# Residual chloride at the bottom of a trench

In the water pulse of atomic layer deposition from HfCl₄ and H₂O, chloride ligands leave the surface by the reaction

$$\mathrm{M{-}Cl+H_2O(g)\;\rightleftharpoons\;M{-}OH+HCl(g)},\tag{1}$$

where M is a surface hafnium atom. The reverse reaction puts chloride back, so the residue depends on the HCl pressure above the site. **The first estimate of this residue given below is wrong**: it takes the HCl pressure at the bottom of a trench to be the pressure at the inlet. The mended derivation obtains the local pressure from the reaction that produces it.

## The model

### The surface and its chloride floor

The sites are taken to be ideal and equivalent. Each carries either Cl or OH, reacts independently of its neighbours, and changes by reaction (1) and by no other process. Let $\theta$ be the fraction that carries Cl. The gases are ideal, with partial pressures $p_W$ for water and $p_H$ for HCl. Mass action gives the net rate per site,

$$r\equiv-\frac{\partial\theta}{\partial t}=k_f\,p_W\,\theta-k_r\,p_H\,(1-\theta),\qquad K=\frac{k_f}{k_r}.\tag{2}$$

The equilibrium constant $K$ is dimensionless because one gas molecule stands on each side of (1). Collecting the terms in $\theta$ gives

$$r=\Gamma\,(\theta-\theta_{\rm eq}),\qquad \Gamma=k_fp_W+k_rp_H,\qquad \theta_{\rm eq}=\frac{1}{1+K\,p_W/p_H}.\tag{3}$$

At fixed pressures the solution is

$$\theta(t)=\theta_{\rm eq}+\left[\theta(0)-\theta_{\rm eq}\right]e^{-\Gamma t}.$$

A surface that starts above $\theta_{\rm eq}$ therefore cannot fall below it, however long the water pulse lasts at that gas composition. We call $\theta_{\rm eq}$ the chloride floor. Unless finite rate constants are stated, we take the fast-reaction limit, $\Gamma\to\infty$ at fixed $K$, in which each site sits on its floor: $\theta=\theta_{\rm eq}$.

### Transport in the trench

The trench is an isothermal slit of width $w$ and depth $L$, unbounded in the third direction. The coordinate $z$ runs from the mouth, $z=0$, to the closed end, $z=L$. The preceding HfCl₄ pulse and purge are taken to have left $\theta=1$ on both side walls, with $n_s$ sites per unit area. The end face reflects molecules and carries no sites, and "the bottom" means the side wall at $z=L$.

The gases are in molecular flow and diffuse independently. Their diffusivities are assumed to be constant and given by

$$D_i=\tfrac23\,w\,\bar v_i,\qquad \bar v_i=\sqrt{\frac{8k_BT}{\pi m_i}},\qquad\text{so that}\qquad \frac{D_W}{D_H}=\sqrt{\frac{m_H}{m_W}},$$

where $m_i$ is the molecular mass and $T$ the temperature. The wall area per unit volume is $2/w$, so one gas molecule per site would exert the pressure

$$C=\frac{2n_sk_BT}{w}.$$

We treat the gas as quasi-steady, which means that the storage terms $\partial p_i/\partial t$ are omitted from the balances. Each reaction event consumes one water molecule and releases one HCl molecule, so

$$D_W\frac{\partial^2p_W}{\partial z^2}=C\,r,\qquad D_H\frac{\partial^2p_H}{\partial z^2}=-C\,r.\tag{4}$$

During the pulse, $0<t\le t_p$, the pressures at the mouth are held at the inlet values $p_{W0}$ and $p_{H0}$. Both gradients vanish at $z=L$. Two integrations of the water balance with these conditions give

$$p_{W0}-p_W(z,t)=\frac{C}{D_W}\int_0^L\min(z,z')\,r(z',t)\,dz'.\tag{5}$$

### The setting

The equilibrium constant will enter the trench problem through the combination

$$\kappa=K\,\frac{D_H}{D_W}.$$

We assume $\kappa=1$, a choice that makes the equations linear, and treat general $\kappa$ in the late stage of the pulse. Since $\kappa$, $n_s$ and the diffusivity law are assumed, the numerical results belong to the model and are not data on hafnium oxide.

| Quantity | Value | Status |
|---|---|---|
| Temperature | 300 °C | given |
| Width $w$ | 50 nm | given |
| Depth $L$ | 10 µm | given |
| Inlet water pressure $p_{W0}$ | 10 Pa | given |
| Inlet HCl pressure $p_{H0}$ | 0.001 Pa | given |
| Pulse length $t_p$ | 1 s | given |
| Masses $m_W$ and $m_H$ | 18.015 and 36.46 amu | given |
| Site density $n_s$ | 5 nm⁻² | assumed |
| $\kappa$ | 1 | assumed |

These values give $D_W$ = 0.274 cm²/s, $D_H$ = 0.192 cm²/s, $K$ = 1.42 and $C$ = 1.58 × 10⁶ Pa. The floor at the inlet composition is

$$\theta_{\rm in}=\frac{1}{1+K\,p_{W0}/p_{H0}},$$

which equals 7.03 × 10⁻⁵.

## A wrong attempt

**The argument of this section contains a false step, and its conclusions are wrong.**

*Step 1: the water supply.* Integrate (5) over the pulse. The time integral of $r$ is $1-\theta(z',t_p)$, which is at most 1, and $\min(z,z')\le z'$. At every depth, therefore,

$$\int_0^{t_p}(p_{W0}-p_W)\,dt\le\frac{CL^2}{2D_W}=p_{W0}\,t_s,\qquad t_s\equiv\frac{CL^2}{2D_Wp_{W0}}.$$

The supply time $t_s$ is 0.289 s, shorter than the pulse. Take the water pressure at each depth to rise during the pulse as the walls are used up. Its final value is then at least its time average:

$$p_W(z,t_p)\ge p_{W0}\left(1-\frac{t_s}{t_p}\right).\tag{A1}$$

The right side is 7.11 Pa.

*Step 2: the HCl pressure.* The gas fed to the trench contains HCl at the pressure $p_{H0}$, so set

$$p_H(z,t)=p_{H0}.\tag{A2}$$

*Step 3: the floor.* Each site sits on its floor, and the floor decreases as the water pressure increases. Inserting (A1) and (A2) in (3) gives, at every depth including the bottom,

$$\theta(z,t_p)\le\theta_{\rm wrong}=\left[1+K\,\frac{p_{W0}}{p_{H0}}\left(1-\frac{t_s}{t_p}\right)\right]^{-1}\qquad\text{(wrong)}.\tag{A3}$$

The attempt thus claims a chloride fraction of at most 9.89 × 10⁻⁵ at the bottom. Solving (A3) for the pulse length that guarantees a target fraction $\theta_*>\theta_{\rm in}$ gives

$$t_{\rm wrong}=t_s\left[1-\frac{p_{H0}\,(1-\theta_*)}{K\,p_{W0}\,\theta_*}\right]^{-1}\qquad\text{(wrong)}.$$

For a target of 0.001, the attempt recommends a pulse of 0.311 s.

## The symptom

A first warning comes from the limit of pure water. As $p_{H0}\to0$, (A3) gives $\theta_{\rm wrong}\to0$ for every $t_p>t_s$ and every $K>0$. The attempt promises a wall free of chloride after the same time $t_s$ however unfavourable reaction (1) is. The equilibrium constant has dropped out of a problem about a reversible reaction.

The chlorine balance turns this warning into a contradiction. Per unit length of trench, HCl leaves through the mouth at the rate

$$\frac{wD_H}{k_BT}\left.\frac{\partial p_H}{\partial z}\right|_{z=0}.$$

The uniform pressure (A2) makes this rate zero. Yet (A3) says that at least $2n_sL\,(1-\theta_{\rm wrong})$ chlorine atoms per unit length have left the walls. They are neither on the walls nor in the gas, whose HCl content has not changed, and they have not passed through the mouth. **The attempt does not conserve chlorine.**

The HCl balance in (4) shows how much pressure is needed to carry the chlorine away. Integrating it twice in $z$, as for (5), and then over the pulse gives

$$\int_0^{t_p}\left[p_H(L,t)-p_{H0}\right]dt=\frac{C}{D_H}\int_0^L z\,\left[1-\theta(z,t_p)\right]dz.\tag{6}$$

The rate law was not used, so (6) holds for any rate constants. If (A3) were true, the right side would be at least $(1-\theta_{\rm wrong})\,CL^2/2D_H$, and the mean excess of HCl at the bottom would obey

$$\overline{p_H(L)}-p_{H0}\ge(1-\theta_{\rm wrong})\,\frac{D_W}{D_H}\,p_{W0}\,\frac{t_s}{t_p}.$$

This lower bound is 4.11 Pa, or 4110 times the inlet pressure. The answer of the attempt requires an excess of that size, while its second step sets the excess to zero.

## The faulty line

The faulty line is (A2). The pressures in (2) and (3) are those at the reacting site, whereas $p_{H0}$ is a boundary value at $z=0$. A uniform $p_H$ satisfies the second of equations (4) if and only if $r=0$ throughout the trench, that is, when no net reaction is taking place.

The correct replacement follows from adding the two balances. The reaction terms cancel, so $D_Wp_W+D_Hp_H$ has zero second derivative in $z$. Its gradient vanishes at the closed end, so it is uniform and equal to its value at the mouth:

$$D_Wp_W+D_Hp_H=P\equiv D_Wp_{W0}+D_Hp_{H0}.\tag{7}$$

Equivalently,

$$p_H(z,t)=p_{H0}+\frac{D_W}{D_H}\left[p_{W0}-p_W(z,t)\right].\tag{8}$$

Every pascal of water missing at some depth is replaced there by 1.42 Pa of HCl. Step 1 allowed for a deficit of water, and step 2 discarded the HCl that accompanies it.

Equation (8) also shows why the two pressures need different care. A fractional water deficit of $D_Hp_{H0}/(D_Wp_{W0})$, here 7.03 × 10⁻⁵, is enough to double the HCl pressure. A water pressure close to its inlet value therefore does not imply an HCl pressure close to its inlet value.

## The mended derivation

### One equation for the local composition

By (7), a single variable $y$ between 0 and 1 fixes both pressures:

$$p_H=\frac{P}{D_H}\,y,\qquad p_W=\frac{P}{D_W}\,(1-y).\tag{9}$$

Inserting these in (3) gives the local floor,

$$\theta_{\rm eq}=\frac{y}{y+\kappa\,(1-y)}.\tag{10}$$

With $x=z/L$ and $r=-\partial\theta/\partial t$, the HCl balance in (4) becomes

$$\tau\,\frac{\partial\theta}{\partial t}=\frac{\partial^2y}{\partial x^2},\qquad \tau=\frac{CL^2}{P}.\tag{11}$$

In the fast-reaction limit $\theta=\theta_{\rm eq}$, and (10) and (11) form a closed diffusion problem for any $\kappa$. The floor is now a function of depth and time: it is raised by the HCl that the walls release and falls as that HCl escapes.

### Solution for $\kappa=1$

For $\kappa=1$, equation (10) reduces to $\theta=y$, and (11) becomes the linear diffusion equation

$$\tau\,\frac{\partial\theta}{\partial t}=\frac{\partial^2\theta}{\partial x^2},\qquad \theta(0,t)=\theta_{\rm in},\qquad \left.\frac{\partial\theta}{\partial x}\right|_{x=1}=0,\qquad \theta(x,0)=1.$$

In this case $D_Wp_{W0}/P=1-\theta_{\rm in}$, so $\tau=2t_s(1-\theta_{\rm in})$, which is 0.578 s.

The functions $\sin\lambda_nx$ with $\lambda_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$ vanish at the mouth and have zero slope at the closed end. Each decays as $\exp(-\lambda_n^2t/\tau)$. The expansion coefficients of a constant of unit height are

$$\frac{\int_0^1\sin\lambda_nx\,dx}{\int_0^1\sin^2\lambda_nx\,dx}=\frac{2}{\lambda_n}.$$

The chloride profile is therefore

$$\theta(x,t)=\theta_{\rm in}+(1-\theta_{\rm in})\sum_{n=0}^\infty\frac{2}{\lambda_n}\,\sin(\lambda_nx)\,e^{-\lambda_n^2t/\tau}.$$

At the bottom $\sin\lambda_n=(-1)^n$, and the residue is

$$\theta_L(t)=\theta_{\rm in}+(1-\theta_{\rm in})\,\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\exp\left[-\frac{(2n+1)^2\pi^2t}{4\tau}\right].\tag{12}$$

The first term is the floor set by the feed. The second is the rise of the floor caused by the reaction itself, through the HCl it releases and the water it consumes. This term vanishes as $t\to\infty$, so $\theta_{\rm in}$ is the limit of an infinitely long pulse, in which the gas at the bottom has returned to the inlet composition.

For $t>0$ the terms of the series alternate in sign and decrease in magnitude. Keeping the first term alone therefore leaves an error smaller than the second term, whose ratio to the first is $\tfrac13\exp(-2\pi^2t/\tau)$. At $t=t_p$ this ratio is 5.0 × 10⁻¹⁶, and it decreases for longer pulses. The first term gives the pulse length needed to reach a target $\theta_*$:

$$t_*=\frac{4\tau}{\pi^2}\,\ln\frac{4\,(1-\theta_{\rm in})}{\pi\,(\theta_*-\theta_{\rm in})}.\tag{13}$$

This time is proportional to $L^2$ and diverges as the target approaches $\theta_{\rm in}$.

### The late stage for any equilibrium constant

The approach to the final state can be found for any $\kappa$ and for finite rate constants. Write $\delta\theta$, $\delta p_W$ and $\delta p_H$ for the departures from $\theta_{\rm in}$, $p_{W0}$ and $p_{H0}$. To first order in these departures, (2) reads

$$r=\Gamma_0\,\delta\theta+k_f\,\theta_{\rm in}\,\delta p_W-k_r\,(1-\theta_{\rm in})\,\delta p_H,$$

with $\Gamma_0=k_fp_{W0}+k_rp_{H0}$. For a mode proportional to $\sin\lambda_nx$, the balances (4) give

$$\delta p_W=-\frac{CL^2}{\lambda_n^2D_W}\,r,\qquad \delta p_H=+\frac{CL^2}{\lambda_n^2D_H}\,r.$$

Because $r=-\partial\,\delta\theta/\partial t$, the decay time of the mode is $\delta\theta/r$. Eliminating the pressures yields

$$\frac{\delta\theta}{r}=\frac1{\Gamma_0}\left[1+\frac{CL^2}{\lambda_n^2}\left(\frac{k_f\,\theta_{\rm in}}{D_W}+\frac{k_r\,(1-\theta_{\rm in})}{D_H}\right)\right].$$

The slowest mode has $\lambda_0=\pi/2$. Using $k_f/\Gamma_0=(1-\theta_{\rm in})/p_{W0}$ and $k_r=k_f/K$, we find its decay time,

$$t_{\rm rel}=\frac1{\Gamma_0}+\frac{8t_s}{\pi^2}\,\theta_{\rm in}(1-\theta_{\rm in})+\frac{8t_s}{\pi^2}\,\frac{(1-\theta_{\rm in})^2}{\kappa}.\tag{14}$$

The three terms come from the surface reaction, the supply of water and the removal of HCl, in that order. For $\kappa=1$ and $\Gamma_0\to\infty$ their sum is $4\tau/\pi^2$, in agreement with (12).

The faulty line (A2) sets $\delta p_H=0$ and so deletes the third term. The ratio of that term to the second is $D_Wp_{W0}/(D_Hp_{H0})$, independent of $K$ and equal to 1.42 × 10⁴ here. For pure water the second term vanishes, while the third tends to $8t_s/(\pi^2\kappa)$ and grows without bound as $K\to0$. This restores the dependence on $K$ whose absence was the first symptom.

## The size of the error

At the end of the 1 s pulse, (12) gives a chloride fraction at the bottom of **0.0180**, against the claimed upper bound of 9.89 × 10⁻⁵. The attempt is too low by a factor of **182**. In terms of areal density, the model leaves 8.98 × 10¹² chlorine atoms per cm², where the attempt allowed at most 4.94 × 10¹⁰.

The local pressures locate the error. By (9), the water pressure at the bottom is then 9.82 Pa, which satisfies (A1). The HCl pressure is 0.255 Pa, or 255 times the inlet value. Inserting the correct water pressure and the inlet HCl pressure in (3) gives 7.16 × 10⁻⁵, still below the claimed bound. Inserting both local pressures gives 0.0180, the value of (12). The floor formula and the water estimate thus survive, and the discrepancy comes from (A2).

The table repeats the comparison for several pulse lengths.

| $t_p$ (s) | Claimed bound $\theta_{\rm wrong}$ | Mended $\theta_L$ | $p_H(L)/p_{H0}$ |
|---|---|---|---|
| 0.5 | 1.67 × 10⁻⁴ | 0.151 | 2150 |
| 1 | 9.89 × 10⁻⁵ | 0.0180 | 255 |
| 2 | 8.22 × 10⁻⁵ | 3.21 × 10⁻⁴ | 4.57 |
| 3 | 7.78 × 10⁻⁵ | 7.38 × 10⁻⁵ | 1.05 |

The claimed bound is violated in the first three rows. It is met in the last, where the HCl pressure at the bottom has come back to within a tenth of its inlet value.

A long straight descent on the logarithmic scale, by a factor of $e$ every 0.234 s, carries the mended residue down until it levels off at the inlet floor $\theta_{\rm in}$. The figure plots this residue, from (12), and the claimed bound (A3) against the pulse length, for $\kappa$ = 1, $L$ = 10 µm and the other inputs unchanged. The claimed bound drops steeply just after $t_s$ and passes the target of 0.001 far too early; the mended curve falls below that bound only between 2 and 3 s, when both are already close to the floor.

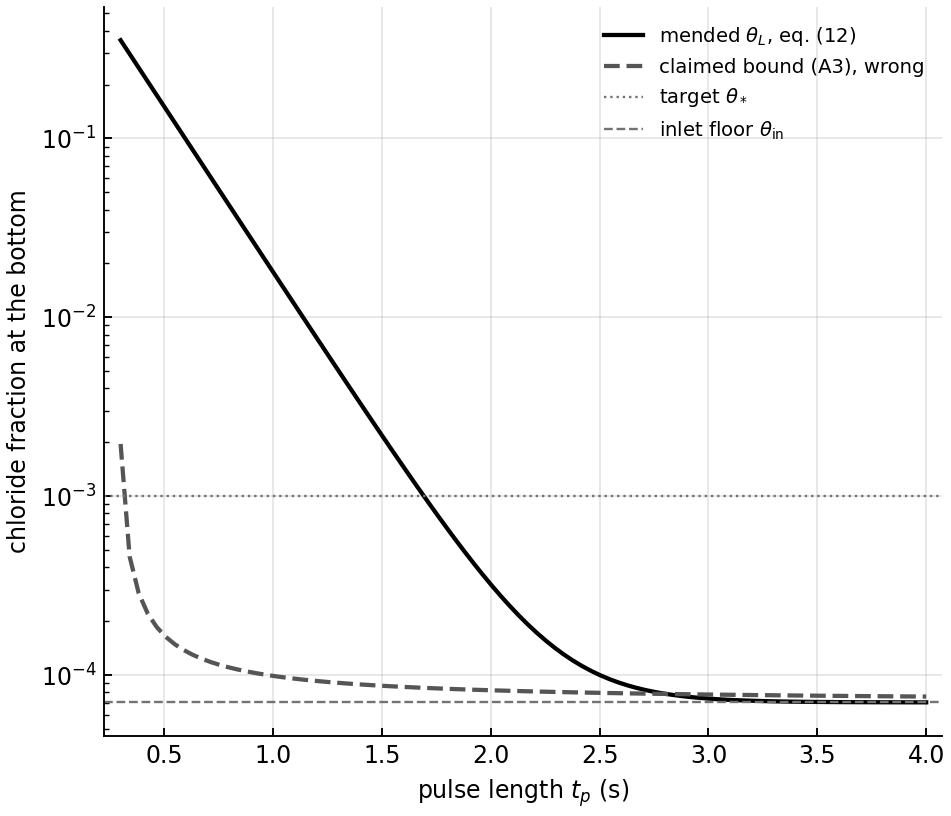

For the target fraction of 0.001, equation (13) requires a pulse of 1.69 s, which is 5.4 times the recommendation of the attempt. Stopping at the recommended 0.311 s would leave a chloride fraction of 0.338 at the bottom.

The two calculations also point to different remedies. According to (A3), removing HCl from the feed would remove the residue. According to (12), setting $p_{H0}=0$ lowers the residue after the 1 s pulse by 0.35 percent. Each further 0.234 s of pulse, on the other hand, divides the excess over $\theta_{\rm in}$ by $e$. Halving the depth divides $\tau$ by four, and the original pulse then brings $\theta_L/\theta_{\rm in}$ down to 1.0007.

The term that the attempt deleted from the final decay time (14) depends on the assumed equilibrium constant. That term is 0.234 s for $\kappa=1$. With the other inputs unchanged, it is 0.0234 s for an assumed $\kappa$ of 10, less than a tenth of the pulse. For an assumed $\kappa$ of 0.1 it is 2.34 s, so that the removal of HCl alone makes the final decay slower than the whole pulse, however fast the surface reaction is.